# Rotational $l$-resonance between Σ and Δ in a bending overtone

Two quanta in a doubly degenerate bend of a linear molecule give three vibrational states, which the rotation of the molecule couples. For each rotational quantum number $J\ge2$ the problem is a $3\times3$ matrix. Its solution gives the splitting of the Δ levels, the effective distortion constants and the sharing of line strength.

## States and conventions

Energies are wavenumbers in cm⁻¹, and angular momenta are in units of $\hbar$. The molecule is in a ${}^1\Sigma^+$ electronic state, no external field acts, and the overtone is taken to be isolated from other vibrational states.

A linear molecule bends in two perpendicular planes. These motions combine into two circular motions of opposite sense, holding $n_+$ and $n_-$ quanta. The total number of quanta is $v=n_++n_-$, and the vibrational angular momentum about the axis is $l=n_+-n_-$. States with $l=0$ are called Σ, and those with $|l|=2$ are called Δ.

Let $J$ be the total angular momentum and write $X=J(J+1)$. The projection $k$ of $J$ on the axis equals $l$, so $J\ge|l|$. The uncoupled energies of the model are

$$E^0_l=T+(g-B)\,l^2,\qquad T=G+BX-DX^2 .$$

Here $G$ is the vibrational energy, $g$ an anharmonic constant, $B$ the rotational constant and $D$ the centrifugal distortion constant. All states of the overtone share these four constants. The uncoupled gap

$$\delta=E^0_\Delta-E^0_\Sigma=4(g-B)$$

is then independent of $J$. It may have either sign, and we take it to be nonzero.

## The coupling

The model's coupling transfers one quantum between the two circular motions and changes $k$ by two to match:

$$H'=\frac q2\left(a_+^\dagger a_-R^2+\text{Hermitian conjugate}\right).$$

The oscillator operators $a_+^\dagger a_-$ raise $l$ by two with amplitude $\sqrt{(n_++1)n_-}$. The rotor operator $R$ raises $k$ by one with amplitude $\sqrt{X-k(k+1)}$. Inserting $n_\pm=(v\pm l)/2$ gives the general element

$$\langle l+2|H'|l\rangle=\frac q4\sqrt{(v-l)(v+l+2)}\,\sqrt{[X-l(l+1)][X-(l+1)(l+2)]}.\tag{1}$$

For $v=1$, Eq. (1) joins $l=-1$ to $l=+1$ by $qX/2$ and splits that pair by $|q|X$. The real constant $q$ is therefore called the $l$-doubling constant.

## The three-state model

The smallest case containing both Σ and Δ is $v=2$ with $J\ge2$. Equation (1) gives the same value, $q\sqrt{X(X-2)/2}$, for the steps $-2\to0$ and $0\to2$. In the basis $l=-2,0,2$,

$$H=T\,\mathbf 1+\begin{pmatrix}\delta&W/\sqrt2&0\\W/\sqrt2&0&W/\sqrt2\\0&W/\sqrt2&\delta\end{pmatrix},\qquad W=q\sqrt{X(X-2)}.$$

Choose phases so that inversion turns $|l\rangle$ into $(-1)^J|{-l}\rangle$. Levels of parity $(-1)^J$ are labelled $e$, and those of the opposite parity $f$. The Σ state is then $e$, and the Δ states combine into

$$|\Delta e\rangle=\frac{|2\rangle+|{-2}\rangle}{\sqrt2},\qquad|\Delta f\rangle=\frac{|2\rangle-|{-2}\rangle}{\sqrt2}.$$

The two couplings to Σ add for $\Delta e$ and cancel for $\Delta f$. In the basis $\Sigma,\Delta e,\Delta f$,

$$H=T\,\mathbf 1+\begin{pmatrix}0&W&0\\W&\delta&0\\0&0&\delta\end{pmatrix}.$$

Thus Σ and $\Delta e$ are coupled by $q\sqrt{X(X-2)}$, while $\Delta f$ keeps its uncoupled energy.

## Closed-form solution

Label each level by the state it becomes as $q\to0$. The trace of the $e$ block is fixed, so a shift $s$ of one $e$ level requires a shift $-s$ of the other:

$$E_\Sigma=T-s,\qquad E_{\Delta e}=T+\delta+s,\qquad E_{\Delta f}=T+\delta .\tag{2}$$

The determinant of the block gives

$$s(\delta+s)=W^2,\tag{3}$$

and the root that vanishes with $q$ is

$$s=\frac\delta2\left[\sqrt{1+\frac{4q^2X(X-2)}{\delta^2}}-1\right].\tag{4}$$

By Eq. (2), $s$ is also the Δ doubling, $E_{\Delta e}-E_{\Delta f}$. It has the sign of $\delta$, so the two $e$ levels repel. For $J=0$ and $1$ there is no Δ state and Σ is unshifted, in agreement with $X(X-2)=0$.

## Comparison with the perturbation formula

For two levels coupled only to each other, as in the $e$ block, second-order perturbation theory shifts each away from the other by the squared coupling divided by the uncoupled gap, provided the coupling is small compared with that gap. Since $\Delta f$ is unshifted, it predicts the doubling

$$s_2=\frac{q^2X(X-2)}{E^0_\Delta-E^0_\Sigma}.\tag{5}$$

This is the first term of the expansion of Eq. (4), $s=W^2/\delta-W^4/\delta^3+\dots$ Dividing Eq. (3) by $s\delta$ gives its error in closed form:

$$\frac{s_2}{s}=1+\frac s\delta .$$

Equation (5) therefore overestimates the size of the doubling by the fraction $s/\delta$.

Equation (2) also shows that $\delta+s=E_{\Delta f}-E_\Sigma$, so Eq. (3) can be written as

$$E_{\Delta e}-E_{\Delta f}=\frac{q^2X(X-2)}{E_{\Delta f}-E_\Sigma}.\tag{6}$$

Within the model, the perturbation formula becomes exact when its denominator is the gap between $\Delta f$ and the shifted Σ level of the same $J$. The three energies at a single $J\ge2$ thus determine $|q|$. They leave its sign open, because Eq. (4) contains $q^2$.

## Opposite changes of the effective $D$

A stack is the sequence of levels with one label and increasing $J$. Define its effective constants by the Taylor series

$$E=E(0)+B_{\rm eff}X-D_{\rm eff}X^2+\dots$$

Expanding Eq. (4) in $X$ gives

$$s=-\frac{2q^2}{\delta}X+\kappa X^2+\dots,\qquad\kappa=\frac{q^2}{\delta}\left(1-\frac{4q^2}{\delta^2}\right).$$

Inserting this in Eq. (2) yields the constants of the three stacks.

| Stack | $B_{\rm eff}$ | $D_{\rm eff}$ |
|---|---|---|
| Σ | $B+2q^2/\delta$ | $D+\kappa$ |
| $\Delta e$ | $B-2q^2/\delta$ | $D-\kappa$ |
| $\Delta f$ | $B$ | $D$ |

The two $e$ stacks change by equal and opposite amounts, and their mean $D_{\rm eff}$ equals that of the $f$ stack. Equation (5) gives the same table with $\kappa$ replaced by its leading term, $q^2/\delta$.

Define $X_c=|\delta/(2q)|$ and take $X_c>1$. Then $\kappa$ has the sign of $\delta$, so the upper $e$ stack has the smaller $D_{\rm eff}$. The square root in Eq. (4) has branch points at $X=1\pm i\sqrt{X_c^2-1}$, both of modulus $X_c$. The Taylor series therefore converges for $X<X_c$ and diverges for $X>X_c$, where the energies must be taken from Eq. (4) itself.

## Sharing of line strength

In the $\Delta e$ eigenvector, the ratio of the Σ amplitude to the Δ amplitude is $W/(\delta+s)$. With Eq. (3), the weight of Σ in that level is

$$p=\frac{s}{\delta+2s}.$$

Consider a transition operator that conserves $J$, $l$ and parity, such as the isotropic polarizability in Raman scattering. From the vibrational ground state, which has $l=0$, it reaches the Σ basis state. Its squared matrix element is therefore shared between the Σ and $\Delta e$ levels in the proportions $1-p$ and $p$, and $\Delta f$ receives none. Since $s$ and $\delta$ have the same sign, $p$ stays below $1/2$.

## Numbers for a model gas

Take a model linear molecule of the acetylene type, with two bends labelled $\nu_4$ and $\nu_5$, and treat each overtone separately. All parameters are assumed, so the results belong to the model and are not data for C₂H₂.

Both overtones have $B$ = 1.2 cm⁻¹, $D$ = 2.0 × 10⁻⁶ cm⁻¹ and $q$ = 0.005 cm⁻¹. For $2\nu_4$ we assume $g$ = 0.7 cm⁻¹, which gives $\delta$ = −2 cm⁻¹ and puts Δ below Σ. For $2\nu_5$ we assume $g$ = 3.7 cm⁻¹, which gives $\delta$ = 10 cm⁻¹ and puts Δ above Σ.

| Overtone | $J$ | $s$, Eq. (4) (cm⁻¹) | $s_2$, Eq. (5) (cm⁻¹) | $p$ |
|---|---|---|---|---|
| $2\nu_4$ | 10 | −0.139 | −0.148 | 0.0610 |
| $2\nu_4$ | 20 | −1.32 | −2.19 | 0.285 |
| $2\nu_4$ | 30 | −3.75 | −10.8 | 0.395 |
| $2\nu_5$ | 10 | 0.0296 | 0.0297 | 0.00294 |
| $2\nu_5$ | 20 | 0.421 | 0.439 | 0.0388 |
| $2\nu_5$ | 30 | 1.82 | 2.16 | 0.134 |

At $J$ = 30, Eq. (5) overestimates the size of the doubling by a factor of 2.88 in $2\nu_4$ and 1.18 in $2\nu_5$. The series in $X$ converges up to $J$ = 13 for $2\nu_4$ and up to $J$ = 31 for $2\nu_5$.

The Σ and $\Delta e$ levels of $2\nu_4$ move apart by equal amounts as $J$ grows, while $\Delta f$ stays unshifted, as the plot of $E-T$ for $\delta$ = −2 cm⁻¹ and $q$ = 0.005 cm⁻¹ shows. The perturbation formula, Eq. (5), follows the exact shifts of Eq. (4) at low $J$ but overshoots them more and more at high $J$. The vertical line marks $X=X_c$, beyond which the series in $X$ diverges.

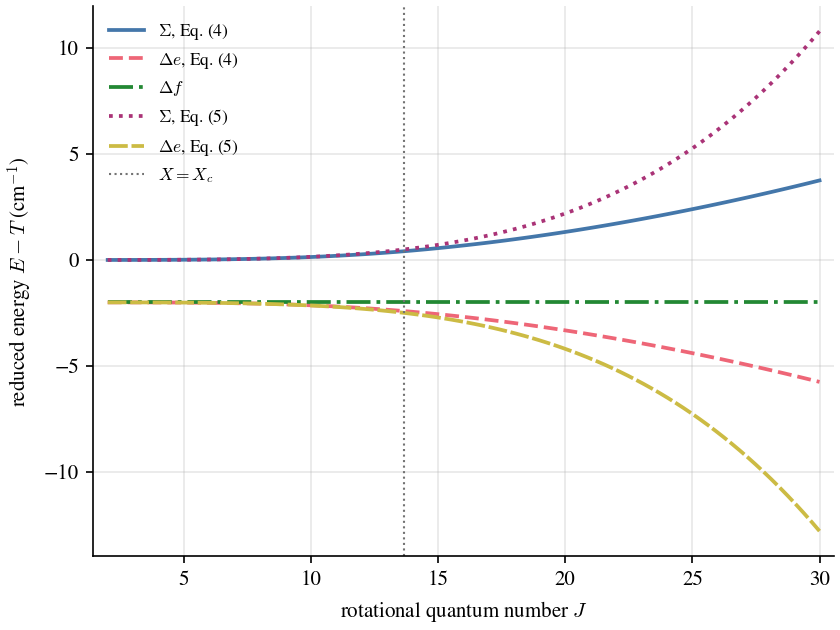

The effective distortion constants, in cm⁻¹, are:

| Overtone | Σ | $\Delta e$ | $\Delta f$ |
|---|---|---|---|
| $2\nu_4$ | −1.05 × 10⁻⁵ | 1.45 × 10⁻⁵ | 2.00 × 10⁻⁶ |
| $2\nu_5$ | 4.50 × 10⁻⁶ | −5.00 × 10⁻⁷ | 2.00 × 10⁻⁶ |

In both overtones $|\kappa|$ exceeds $D$. The upper $e$ stack, which is Σ in $2\nu_4$ and $\Delta e$ in $2\nu_5$, therefore has a negative $D_{\rm eff}$ although the underlying $D$ is positive. Averaging the two $e$ stacks cancels the resonance and recovers $D$.